Question: Why do the coherence factors drop out of the NIS tunnelling conductance?

The tunnelling Hamiltonian of a normal metal/insulator/superconductor (NIS) junction transfers electrons, but the excitations of the superconductor are mixtures of electron and hole with weights u² and v². I would expect these weights to appear in the current. How do I get from the Hamiltonian to a conductance that contains just the density of states and a Fermi function? And what does it give at T = 0, and for a Sn/oxide/Ag film junction just below Tc, where the gap is small?

Answer

Each quasiparticle energy above the gap belongs to two normal-state energies, ξ and −ξ. The electron weight of one is the hole weight of the other, so the two electron weights add to one, and so do the two hole weights.

1. Premises and conventions

(a) The normal electrode N has independent electrons with operators c(pσ), where p labels the orbital state and σ the spin. Their energies ε are measured from the chemical potential μ_N.

(b) The superconductor S has electron operators a(kσ) and normal-state energies ξ, equal for k and −k and measured from μ_S. Its energy minus μ_S times its electron number is the BCS mean-field operator

K = Σ ξ a†(kσ)a(kσ) − Δ Σ [a†(k↑)a†(−k↓) + a(−k↓)a(k↑)].

The first sum runs over k and σ, the second over k. The gap Δ = Δ(T) is real, positive and independent of k.

(c) The barrier conserves spin and is described by

H_T = Σ [t a†(kσ)c(pσ) + t* c†(pσ)a(kσ)],

summed over k, p and σ. We work to order |t|², using Fermi's golden rule.

(d) We take |t|² and the normal-state densities of states per spin, ρ_N and ρ_S, as constants, and extend the integrals over ε and ξ to ±∞.

(e) Each electrode is in equilibrium at temperature T. Its excitations are occupied according to f(E) = 1/[exp(E/k_BT) + 1], which obeys f(−E) = 1 − f(E).

The electron charge is −e. The voltage V is the potential of S relative to N, so μ_N − μ_S = eV. The current I is counted from S to N, and equals e times the net number of electrons passing from N to S per unit time.

2. The quasiparticles

Up to a constant, each k contributes to K a quadratic form in the pair a(k↑), a†(−k↓), with a matrix whose rows are (ξ, −Δ) and (−Δ, −ξ). Introduce new fermion operators γ by the rotation

a(k↑) = u γ(k↑) + v γ†(−k↓),
a†(−k↓) = −v γ(k↑) + u γ†(−k↓),

with u and v real and u² + v² = 1. The rotated matrix has off-diagonal elements 2ξuv − Δ(u² − v²) and diagonal elements ±[ξ(u² − v²) + 2Δuv]. The former vanish if u² − v² = ξ/E and 2uv = Δ/E, that is,

u² = (1 + ξ/E)/2,  v² = (1 − ξ/E)/2,  E = √(ξ² + Δ²).  (1)

The diagonal elements are then ±E, so K = Σ E γ†γ + constant. Each quasiparticle adds E to K.

3. The two tunnelling channels

The operator in H_T that puts a spin-up electron into S is

a†(k↑) = u γ†(k↑) + v γ(−k↓).

The u term creates a quasiparticle. The v term removes one, which joins the incoming electron to form a pair in the condensate. The two terms lead to orthogonal final states, so their rates add.

In both cases S gains one electron while K changes by ±E, so the energy of S changes by μ_S ± E. The energy lost by N is μ_N + ε. Energy conservation therefore requires ε = E − eV in the u channel and ε = −E − eV in the v channel.

In the u channel the forward process needs a full state in N and an empty quasiparticle state. The reverse process needs the opposite. The net occupation factor is

f(ε)[1 − f(E)] − [1 − f(ε)]f(E) = f(ε) − f(E).

In the v channel the forward process needs both states full, and the reverse process needs both empty:

f(ε)f(E) − [1 − f(ε)][1 − f(E)] = f(ε) − f(−E).

The golden rule gives the net rate for one pair of states p, k:

Γ = (2π/ħ)|t|² u² [f(ε) − f(E)] δ(ε + eV − E)
  + (2π/ħ)|t|² v² [f(ε) − f(−E)] δ(ε + eV + E).  (2)

For spin down, v is replaced by −v. The rate is unchanged, so spin supplies a factor 2.

4. The current

Replace the sums over p and k by ρ_N ∫dε and ρ_S ∫dξ. The delta functions remove the ε integral. With the abbreviations

F(E) = f(E − eV) − f(E),  G_N = 4πe²|t|²ρ_Nρ_S/ħ,

the current is

I = (G_N/e) ∫ [u²F(E) + v²F(−E)] dξ,  ξ from −∞ to ∞.  (3)

To identify G_N, let Δ → 0. For ξ > 0 we then have u² = 1 and E = ξ, and for ξ < 0 we have v² = 1 and −E = ξ. The integrand is F(ξ) on both sides. Its integral vanishes at V = 0, and its derivative with respect to eV is ∫(−f′)dξ = 1, so the integral equals eV. Hence I = G_N V, and G_N is the normal-state conductance.

5. The cancellation

E is even in ξ, so F(E) and F(−E) are the same at ξ and −ξ. By premise (d), the prefactor is also the same. Folding the negative half of the ξ axis onto the positive half therefore multiplies F(E) by

u²(ξ) + u²(−ξ) = (1 + ξ/E)/2 + (1 − ξ/E)/2 = 1,

and multiplies F(−E) by v²(ξ) + v²(−ξ) = 1. Equation (3) becomes

I = (G_N/e) ∫ [F(E) + F(−E)] dξ,  ξ from 0 to ∞.  (4)

The coherence factors are gone. Two premises did the work: (e) gave the two states equal occupations, and (d) gave them equal weights. If |t|²ρ_S carried a factor 1 + λξ, for example, the two sums would be 1 + λξ²/E and 1 − λξ²/E, and a remnant of u² − v² would survive.

6. The conductance

For ξ > 0 we have ξ = √(E² − Δ²), so dξ = E dE/√(E² − Δ²), with E running from Δ to ∞. In the term containing F(−E), rename −E as E, which moves that term to the range from −∞ to −Δ. Define the reduced density of states

N_s(E) = |E|/√(E² − Δ²) for |E| > Δ,  N_s(E) = 0 for |E| < Δ.

The two terms then form one integral over all real E:

I = (G_N/e) ∫ N_s(E) [f(E − eV) − f(E)] dE.  (5)

The voltage enters through f(E − eV), whose V derivative is −e ∂f(E − eV)/∂E. For T > 0 we may differentiate under the integral, because the edge singularities of N_s are integrable and f′ decays exponentially. Under premises (a) to (e), the differential conductance G = dI/dV is

G = G_N ∫ N_s(E) [−∂f(E − eV)/∂E] dE.  (6)

This is the density of states averaged with the kernel

w(E) = −f′(E) = 1/[4k_BT cosh²(E/2k_BT)],

which is even and has unit area. Since N_s is even too, G is even in V and I is odd.

7. Zero temperature

For T = 0 and V > 0, the bracket in (5) is 1 for 0 < E < eV and zero elsewhere. If eV < Δ, this window contains no states. If eV > Δ, we integrate N_s from Δ to eV, using its antiderivative √(E² − Δ²). Extending the result to negative V by oddness gives

I = 0 for e|V| ≤ Δ,
I = sgn(V) G_N √(V² − (Δ/e)²) for e|V| > Δ.  (7)

Its slope is G = G_N N_s(eV), which diverges as e|V| approaches Δ from above.

8. Small gap at finite temperature

Differentiating (4) gives a form of (6) without singularities:

G/G_N = ∫ [w(E − eV) + w(E + eV)] dξ,  ξ from 0 to ∞,  (8)

with E = √(ξ² + Δ²). Set V = 0 and write x = ξ/k_BT, d = Δ/k_BT and y² = x² + d². The integrand with respect to x is 1/[2cosh²(y/2)], the y derivative of tanh(y/2). Differentiating the partial-fraction expansion tanh(y/2) = 4y Σ 1/(y² + ω_n²), where ω_n = (2n + 1)π and n = 0, 1, 2, …, gives

1/[2cosh²(y/2)] = 4 Σ [2ω_n²/(x² + s_n²)² − 1/(x² + s_n²)],

with s_n² = ω_n² + d². The integral of one bracket over x from 0 to ∞ is

πω_n²/(2s_n³) − π/(2s_n) = −πd²/(2s_n³).

Before exchanging sum and integral, subtract the integrand at d = 0. Its full integral is 1, while each of its brackets integrates to zero. The difference of corresponding brackets is bounded in magnitude by 3d²/(x² + ω_n²)², whose integrals have a finite sum, so the difference may be integrated term by term:

G(0)/G_N = 1 − 2πd² Σ (ω_n² + d²)^(−3/2).  (9)

Now use 1 − 3z/2 ≤ (1 + z)^(−3/2) ≤ 1 with z = d²/ω_n². The sums of inverse third and fifth powers of the odd integers are 7ζ(3)/8 and 31ζ(5)/32, where ζ is the Riemann zeta function. Therefore

G(0)/G_N = 1 − 7ζ(3)d²/(4π²) + r,  0 ≤ r ≤ 93ζ(5)d⁴/(32π⁴).  (10)

To leading order in Tc − T, the weak-coupling BCS gap law is

Δ² = 8π²k_B²Tc(Tc − T)/[7ζ(3)].  (11)

With this gap the d² term in (10) has magnitude 2Tc(Tc − T)/T². To first order in Tc − T, the zero-bias conductance thus falls below G_N by the fraction 2(1 − T/Tc).

9. A model Sn/oxide/Ag junction near Tc

Represent the Sn film by a BCS superconductor with an assumed Tc = 3.7 K and the gap (11), the Ag film by the normal electrode, and the oxide by a barrier with an assumed resistance 1/G_N = 100 Ω. The numbers below belong to this model.

At T = 3.6 K the gap is Δ = 0.161 meV and k_BT = 0.310 meV, so d = 0.518. Numerical integration of (8) gives

V = 0:  G/G_N = 0.9450
V = 0.25 mV:  G/G_N = 0.9619
V = 0.5 mV:  G/G_N = 0.9910
V = 1.0 mV:  G/G_N = 1.0117
V = 2.0 mV:  G/G_N = 1.0043

The zero-bias value lies between the bounds 0.9429 and 0.9451 set by (10). At V = Δ/e = 0.161 mV, where the zero-temperature formula with the same gap would diverge, G/G_N is 0.9526, still below one. The gap of the model junction shows itself as a dip around zero bias, 5.5 % deep, which raises the zero-bias differential resistance from 100 Ω to 105.8 Ω.

The voltage V is swept through both polarities in the plot, which shows G/G_N from (8) at fixed T = 3.6 K and Δ = 0.161 meV. Because k_BT exceeds Δ, the dip extends well beyond the marked gap edges V = ±Δ/e. In place of the zero-temperature divergences there are two low, broad maxima far outside these edges, beyond which G returns towards G_N.

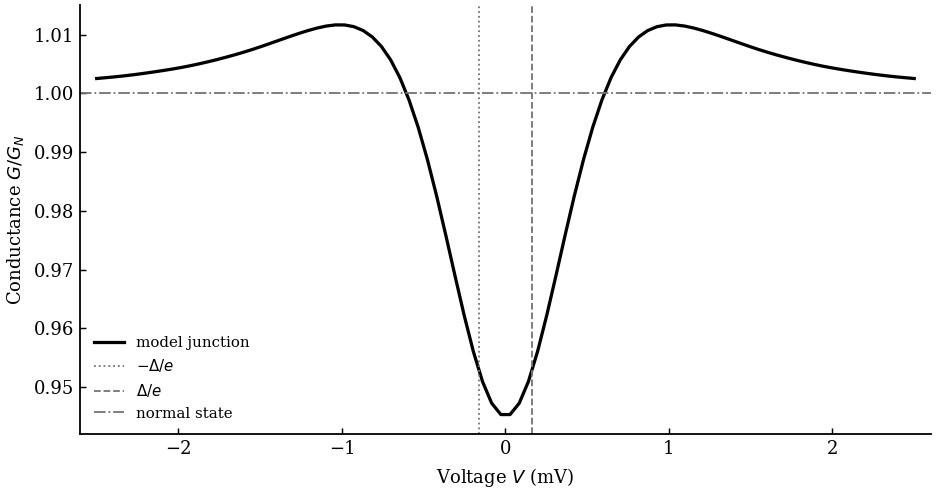

